Monoclinic elasticity: splitting the compliance matrix and finding the axes of compression

Conventions. The axes x1, x2, x3 are Cartesian and right-handed, and x2 lies along the twofold axis of a monoclinic crystal. Tensile stress and extension are positive. The six-component stress is σ = (σ11, σ22, σ33, σ23, σ13, σ12). The six-component strain is e = (ε11, ε22, ε33, 2ε23, 2ε13, 2ε12), so that e4, e5 and e6 are engineering shear strains, twice the tensor components. Stress and strain are linked by σ = C e and e = S σ, where the stiffness C and the compliance S = C⁻¹ are symmetric 6 × 6 matrices. Strains are small, the response is linear, and all constants are isothermal and refer to zero pressure. The crystal is mechanically stable: the elastic energy density ½ eᵀC e is positive for every nonzero strain.

Problem 1. Which constants survive?

Show that the twofold axis separates the components 1, 2, 3, 5 from the components 4, 6, and count the independent constants.

Solution. A half-turn about x2 takes x1 to −x1 and x3 to −x3 and leaves x2 alone. A tensor component changes sign once for each index 1 or 3 that it carries. Thus ε11, ε22, ε33 and ε13 keep their signs, while ε23 and ε12 reverse. The same holds for stress.

Write di = +1 for i = 1, 2, 3, 5 and di = −1 for i = 4, 6. In the turned axes the stiffness is C'ij = di dj Cij. The half-turn is a symmetry of the crystal, so C'ij = Cij. Whenever di dj = −1 this demands Cij = −Cij, hence Cij = 0. Every constant that joins one group to the other therefore vanishes.

What remains is a symmetric 4 × 4 block for (1, 2, 3, 5), with ten constants, and a symmetric 2 × 2 block for (4, 6), with three. The total is thirteen.

An inversion centre reverses all three axes. Each stress or strain component carries two indices and so keeps its sign. Adding inversion to the twofold axis therefore removes no further constant, and the same form applies to the crystal class 2/m.

Problem 2. Invert the small block

Find S44, S46 and S66. Then compare the shear response to σ23 when the other shear strain is free with the response when it is held at zero.

Solution. With the components reordered as (1, 2, 3, 5, 4, 6), C is block-diagonal. Its inverse is block-diagonal too, and each block is inverted on its own. The small block gives

σ4 = C44 e4 + C46 e6
σ6 = C46 e4 + C66 e6.

Let D = C44 C66 − C46². Multiply the first line by C66, the second by C46, and subtract:

C66 σ4 − C46 σ6 = D e4.

Multiply the second by C44, the first by C46, and subtract:

C44 σ6 − C46 σ4 = D e6.

Reading off the coefficients,

S44 = C66/D, S66 = C44/D, S46 = −C46/D.

Stability requires C44 > 0, C66 > 0 and D > 0, so the division is allowed.

Now apply σ4 alone. With e6 free, e4 = S44 σ4, and the second shear follows as e6/e4 = S46/S44 = −C46/C66. With e6 held at zero, the first line gives e4 = σ4/C44. The two compliances differ by the relative amount

S44 C44 − 1 = C46²/D.

This is positive whenever C46 ≠ 0, so the free crystal yields more than the clamped one. Replacing S44 by 1/C44 is correct if and only if C46 = 0.

Problem 3. Put the crystal under pressure

A hydrostatic pressure p acts on a free crystal. Express the strain through the compliances.

Solution. The stress is σ = −p (1, 1, 1, 0, 0, 0). Each strain component is therefore a sum over three compliances:

ei = −p (Si1 + Si2 + Si3).

Define the compressibility tensor by εij = −p βij. Its diagonal components are

β11 = S11 + S12 + S13
β22 = S12 + S22 + S23
β33 = S13 + S23 + S33.

For the shear in the x1-x3 plane, e5 = 2ε13 = −2p β13, so

2β13 = S15 + S25 + S35.

The factor 2 comes from the engineering shear strain. The components β23 and β12 contain S4j and S6j with j = 1, 2, 3, which vanish by the block form. Hence x2 is a principal axis of compression, and the other two principal axes lie in the x1-x3 plane.

The relative volume change is ε11 + ε22 + ε33 = −p (β11 + β22 + β33). The bulk modulus is therefore

B = 1/(β11 + β22 + β33).

Problem 4. Get the compressibilities from the stiffnesses

Find the four numbers β11, β22, β33 and 2β13 from the stiffnesses without inverting the whole 4 × 4 block.

Solution. Insert ei = −p bi with b = (β11, β22, β33, 2β13) into σ = C e for the components (1, 2, 3, 5). The factor −p cancels, and the right-hand side becomes (1, 1, 1, 0). The last of the four equations reads

C15 β11 + C25 β22 + C35 β33 + C55 (2β13) = 0.

Stability gives C55 > 0, hence

2β13 = −(C15 β11 + C25 β22 + C35 β33)/C55.

Substitution into the other three equations leaves, for i = 1, 2, 3,

Ai1 β11 + Ai2 β22 + Ai3 β33 = 1, with Aij = Cij − Ci5 Cj5/C55.

This 3 × 3 system has one solution. To see why, take any nonzero normal strains e1, e2, e3 and choose e5 so that σ5 = 0. The energy density is then half the quadratic form of A in these normal strains. It is positive by stability, so A is positive definite and can be inverted.

If C15 = C25 = C35 = 0, the pressure causes no shear, and x1 and x3 are principal axes themselves.

Problem 5. Find the principal axes

Let n = (cos φ, 0, sin φ), with φ measured from x1 towards x3. For which φ is the linear compressibility along n largest or smallest?

Solution. A line along n shortens by the fraction p β(φ), where

β(φ) = β11 cos²φ + β33 sin²φ + 2β13 sin φ cos φ.

With double angles this becomes

β(φ) = ½(β11 + β33) + ½(β11 − β33) cos 2φ + β13 sin 2φ.

The derivative is

dβ/dφ = 2β13 cos 2φ − (β11 − β33) sin 2φ.

Setting it to zero and using Problem 3 gives, for β11 ≠ β33,

tan 2φ = (S15 + S25 + S35)/(β11 − β33).

The solutions for φ are a right angle apart and give the two principal axes. The principal values are

β± = ½(β11 + β33) ± ½ √[(β11 − β33)² + (S15 + S25 + S35)²].

To decide which axis is which, take the solution with |φ| < π/4. There cos 2φ > 0, and inserting tan 2φ shows that β(φ) − ½(β11 + β33) has the sign of β11 − β33. If β11 > β33, this solution is the axis of largest compressibility in the plane. If β11 < β33, it is the axis of smallest compressibility.

If β11 = β33 and β13 ≠ 0, the axes lie at φ = ±π/4. If β13 vanishes as well, all directions in the plane are equivalent under pressure.

Problem 6. Change the reference axes

Two data sheets use different x1 and x3 axes, turned against each other about x2 by an angle θ. Do they predict the same physical axis of compression?

Solution. Let the new axes be x1' = x1 cos θ + x3 sin θ and x3' = −x1 sin θ + x3 cos θ. Projecting the tensor on them gives

β11' − β33' = (β11 − β33) cos 2θ + 2β13 sin 2θ
2β13' = 2β13 cos 2θ − (β11 − β33) sin 2θ.

Let φ be the angle of the axis of largest compressibility and Δ = β+ − β−, with Δ > 0. Then β11 − β33 = Δ cos 2φ and 2β13 = Δ sin 2φ. The two lines become

β11' − β33' = Δ cos 2(φ − θ)
2β13' = Δ sin 2(φ − θ).

The new angle is φ' = φ − θ. Measured from axes already turned by θ, it marks the same line in the crystal. The angle printed on a data sheet therefore has a meaning once its reference axes are stated.

For θ = φ the component β13' vanishes. Lines drawn along the principal axes stay perpendicular under pressure.

Problem 7. Apply the result to β-Ga2O3

β-Ga2O3 is monoclinic, with space group number 12 and crystal class 2/m. Its twofold axis is b. Choose x2 along b, x3 along c, and x1 along a*, the direction perpendicular to b and c. A free rectangular (010) chip, whose face is normal to b, is put under a pressure of 0.1 GPa. Find its axes of compression and the change of its shape.

The compiled bulk modulus is 184 GPa at room temperature, with pressure derivative B' = 4 (Lion 2021). It is taken here as the isothermal value at zero pressure. One number cannot fix thirteen constants, so a model crystal is used. Its stiffnesses are Cij = K rij with these assumed ratios:

r11 = 2.4, r22 = 3.4, r33 = 3.4
r12 = 1.2, r13 = 1.5, r23 = 0.8
r15 = −0.3, r25 = −0.1, r35 = 0.1, r55 = 0.9
r44 = 0.5, r66 = 1.0, r46 = 0.2

The scale K is set by the bulk modulus. All eigenvalues of the matrix of ratios are positive, so the model is stable.

Solution, step 1: compressibilities. Write X1 = K β11, X2 = K β22, X3 = K β33 and X5 = 2K β13. The reduced system of Problem 4 is

2.300 X1 + 1.167 X2 + 1.533 X3 = 1
1.167 X1 + 3.389 X2 + 0.8111 X3 = 1
1.533 X1 + 0.8111 X2 + 3.389 X3 = 1.

Its solution is X1 = 0.2540, X2 = 0.1745, X3 = 0.1384. The shear equation then gives X5 = 0.08868.

Step 2: scale. From B = K/(X1 + X2 + X3) follows K = B (X1 + X2 + X3) = 104 GPa. The compressibilities of the model are

β11 = 0.00244 GPa⁻¹
β22 = 0.00167 GPa⁻¹
β33 = 0.00133 GPa⁻¹
2β13 = S15 + S25 + S35 = 8.50 × 10⁻⁴ GPa⁻¹.

Step 3: axes. The scale K cancels in the angle formula:

tan 2φ = X5/(X1 − X3) = 0.767, so φ = 18.7°.

Since β11 > β33, this is the axis of largest compressibility in the plane. It is tilted from a* towards c. The principal values are β+ = 0.00258 GPa⁻¹ along it and β− = 0.00118 GPa⁻¹ at right angles to it. The value β22 along b lies between them. A calculation that took a* as the principal axis would have to raise its value β11 by 5.92 % to reach β+.

Step 4: shape of the chip. If the edges run along a* and c, they shorten by the fractions 2.44 × 10⁻⁴ and 1.33 × 10⁻⁴. The engineering shear strain is e5 = −2p β13, which is negative here. The right angle between the positive x1 and x3 directions therefore opens by 8.50 × 10⁻⁵ rad. If the edges are cut along the principal axes instead, they shorten by 2.58 × 10⁻⁴ and 1.18 × 10⁻⁴, and the corners stay square.

Step 5: the small block. Problem 2 gives

S44 = 0.0208 GPa⁻¹
S66 = 0.0104 GPa⁻¹
S46 = −0.00417 GPa⁻¹.

Here S44 exceeds 1/C44 by 8.70 %. These three compliances do not enter the response to pressure.

The tilt belongs to the model and its assumed ratios. The bulk modulus alone does not determine it: setting r15 = r25 = r35 = 0 and adjusting K gives another stable model with the same B, in which a* and c are themselves principal axes. 

With the assumed r15, r25 and r35 the linear compressibility β(φ) in the a*-c plane is largest at φ = 18.7°, whereas with these three ratios set to zero it is largest along a* itself. Both curves are drawn for B = 184 GPa, with all other ratios unchanged and K adjusted.

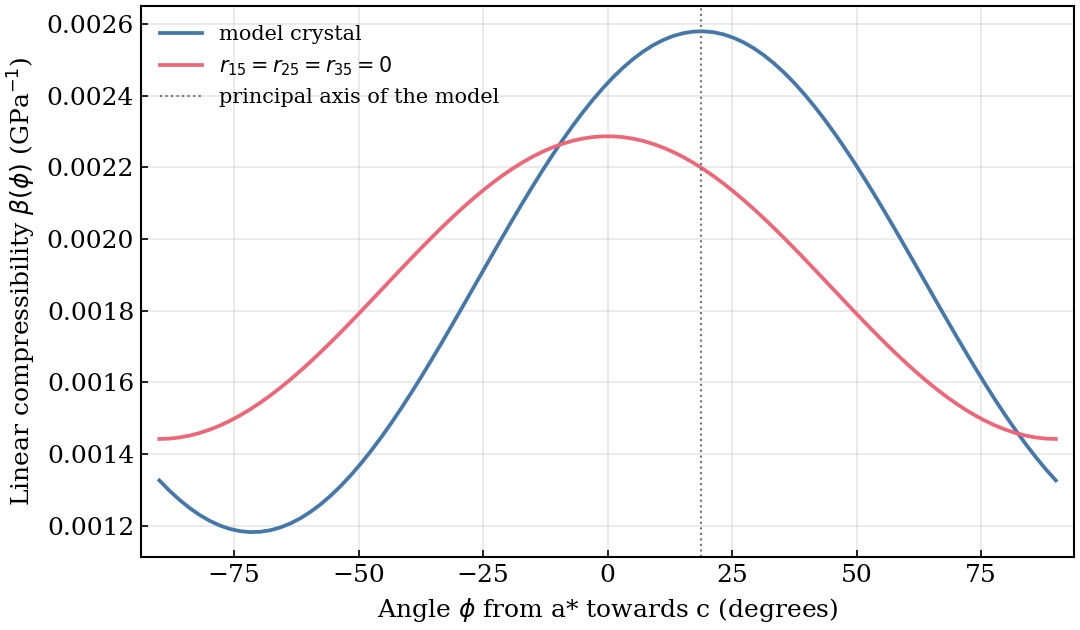

